\section*{Phosphorus kink, tail and emitter push: limits and scaling}

\textbf{Model.} Phosphorus enters silicon at $x=0$ and diffuses towards positive $x$ as phosphorus--interstitial pairs. Let $C$ be the phosphorus concentration, with $C=C_s$ at the surface and $C=0$ initially. Let $s=C_I/C_I^*$ be the interstitial supersaturation, with $s=1$ at the surface. The premises are:
\begin{itemize}
\item pairs are dilute and in local equilibrium with interstitials;
\item $D_P^*$, the phosphorus diffusivity at $s=1$, and $G=D_IC_I^*$ are constant;
\item vacancies and electric fields play no part;
\item interstitials are quasi-steady, do not recombine in the bulk, and cannot cross the distant back surface.
\end{itemize}

\subsection*{(a) Flux balance [4 marks]}

The pair and free-interstitial fluxes are
\begin{equation}
J_P=-D_P^*\frac{\partial (sC)}{\partial x},\qquad
J_I=-G\frac{\partial s}{\partial x}.
\end{equation}
Each pair carries one interstitial, so the quasi-steady sum $J_P+J_I$ is uniform. The blocking back surface makes it zero. Integration from the surface gives
\begin{equation}
s\,(G+D_P^*C)=G+D_P^*C_s .
\end{equation}
With $\beta=D_P^*C_s/G$ and $u=C/C_s$,
\begin{equation}
s=\frac{1+\beta}{1+\beta u},\qquad s_{\rm tail}=1+\beta .
\end{equation}
Inserting $s$ into $J_P=-D_{\rm eff}\,\partial C/\partial x$ gives
\begin{equation}
D_{\rm eff}=D_P^*\,\frac{1+\beta}{(1+\beta u)^2}.
\end{equation}

\subsection*{(b) Dimensional analysis [3 marks]}

The six quantities $C,C_s,D_P^*,G,x,t$ involve three dimensions: number, length and time. Three groups remain:
\begin{equation}
\frac{C}{C_s}=f\!\left(\frac{x}{\sqrt{D_P^*t}},\,\beta\right).
\end{equation}
At fixed $\beta$, the depth of any given $C/C_s$ grows as $\sqrt t$, so time introduces no crossover in the phosphorus profile. $D_I$ and $C_I^*$ enter through their product.

\subsection*{(c) Small and large $\beta$ [4 marks]}

For $\beta\ll1$ at fixed $u$,
\begin{equation}
\frac{D_{\rm eff}}{D_P^*}=1+\beta(1-2u)+O(\beta^2).
\end{equation}
The first correction speeds diffusion below $C_s/2$ and slows it above.

For $\beta\gg1$ at fixed $u>0$,
\begin{equation}
\frac{D_{\rm eff}}{D_P^*}=\frac{1}{\beta u^2}\left[1+\frac1\beta\left(1-\frac2u\right)+O(\beta^{-2})\right].
\end{equation}
At the two ends of the profile,
\begin{equation}
D_{\rm surf}=\frac{D_P^*}{1+\beta}=\frac{G}{C_s}\left(1-\frac1\beta+\dots\right),
\end{equation}
\begin{equation}
D_{\rm tail}=D_P^*(1+\beta)=\frac{D_P^{*2}C_s}{G}\left(1+\frac1\beta\right).
\end{equation}
To leading order at large $\beta$, $D_{\rm surf}$ is independent of $D_P^*$, while $D_{\rm tail}$ grows as its square. Raising $C_s$ or lowering $G$ slows the surface region and speeds the tail.

\subsection*{(d) Small and large $C$; crossovers [4 marks]}

Define $C_\times=G/D_P^*=C_s/\beta$ and $y=C/C_\times$. Then
\begin{equation}
\frac{D_{\rm eff}}{D_{\rm tail}}=\frac1{(1+y)^2}=
\begin{cases}1-2y+\dots,& y\ll1,\\ y^{-2}(1-2/y+\dots),& y\gg1.\end{cases}
\end{equation}
The leading forms meet at $y=1$, where $s=s_{\rm tail}/2$ and $D_{\rm eff}=D_{\rm tail}/4$. This point lies inside the profile if $\beta>1$. At a given flux,
\begin{equation}
\left|\frac{\partial\ln C}{\partial x}\right|=\frac{|J_P|}{D_{\rm tail}C_\times}\,\frac{(1+y)^2}{y},
\end{equation}
which is smallest at $y=1$. $C_\times$ is therefore taken as the kink concentration, and it does not depend on $C_s$.

A second crossover, $D_{\rm eff}=D_P^*$, separates slowed from accelerated diffusion:
\begin{equation}
C_1=\frac{C_s}{1+\sqrt{1+\beta}} .
\end{equation}
It moves from $C_s/2$ at small $\beta$ to $C_s/\sqrt\beta$ at large $\beta$.

\subsection*{(e) Emitter push [3 marks]}

Take a dilute Gaussian boron marker below the phosphorus, with initial standard deviation $\sigma_0$. Let it diffuse by interstitial pairs with diffusivity $sD_B^*$, carrying no appreciable interstitial flux. There $s=1+\beta$, so
\begin{equation}
\sigma^2=\sigma_0^2+2(1+\beta)D_B^*t=\sigma_0^2\left(1+\frac t{t_b}\right),
\quad t_b=\frac{\sigma_0^2}{2(1+\beta)D_B^*}.
\end{equation}
For $t\ll t_b$, $\sigma=\sigma_0(1+t/2t_b+\dots)$. For $t\gg t_b$, $\sigma=\sqrt{2(1+\beta)D_B^*t}\,(1+t_b/2t+\dots)$. The crossover is at $t=t_b$.

\subsection*{(f) Model solar-cell emitter at 850 $^\circ$C [2 marks]}

The following values are assumed for this temperature: $C_s=$ 0.2 nm$^{-3}$ (1 nm$^{-3}=10^{21}$ cm$^{-3}$), $D_P^*=$ 0.2 nm$^2$/s, $G=$ 0.5 $\mu$m$^{-1}$s$^{-1}$, $D_B^*=$ 0.02 nm$^2$/s and $\sigma_0=$ 20 nm. The diffusion lasts 1800 s.

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
$\beta$ & 80\\
$s_{\rm tail}$ & 81\\
$D_{\rm surf}$ & 0.00247 nm$^2$/s\\
$D_{\rm tail}$ & 16.2 nm$^2$/s\\
$C_\times$ & 0.00250 nm$^{-3}$\\
$C_1$ & 0.0200 nm$^{-3}$\\
$\sqrt{D_{\rm tail}t}$ & 171 nm\\
$t_b$ & 123 s\\
$\sigma$ under the emitter & 78.9 nm\\
$\sigma$ at $s=1$ & 21.7 nm
\end{tabular}
\end{center}

The model emitter lies in the large-$\beta$ regime: the relative correction $1/\beta$ to $D_{\rm tail}$ is 1.25\%. The kink lies below $C_1$, and the marker has passed its crossover time.

The full $D_{\rm eff}$ bends smoothly from its low-concentration plateau towards the $C^{-2}$ fall, and at $C_\times$, where the two leading forms meet, it is a quarter of their common value. The curves show $D_{\rm eff}$ against the local concentration $C$ for the model emitter, with $C_s=$ 0.2 nm$^{-3}$, $D_P^*=$ 0.2 nm$^2$/s and $G=$ 0.5 $\mu$m$^{-1}$s$^{-1}$ held fixed. The full result crosses $D_P^*$ only at the higher concentration $C_1$, so diffusion at the kink is still accelerated.

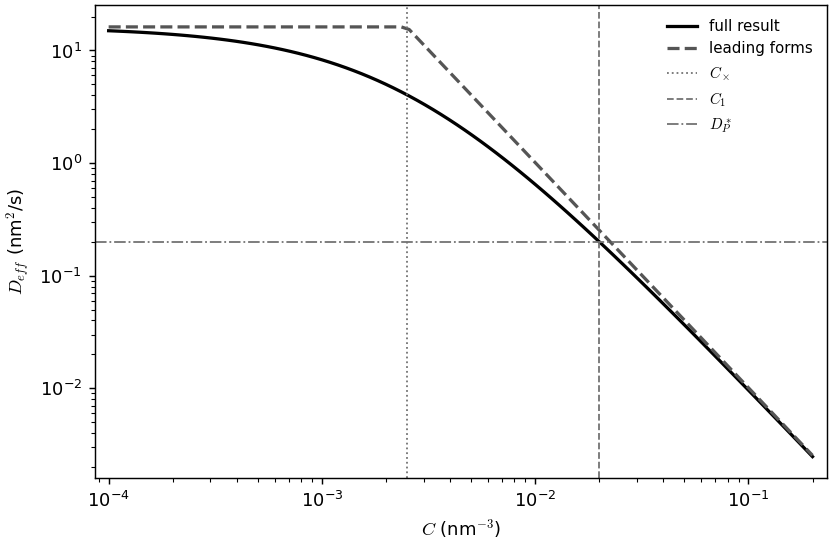

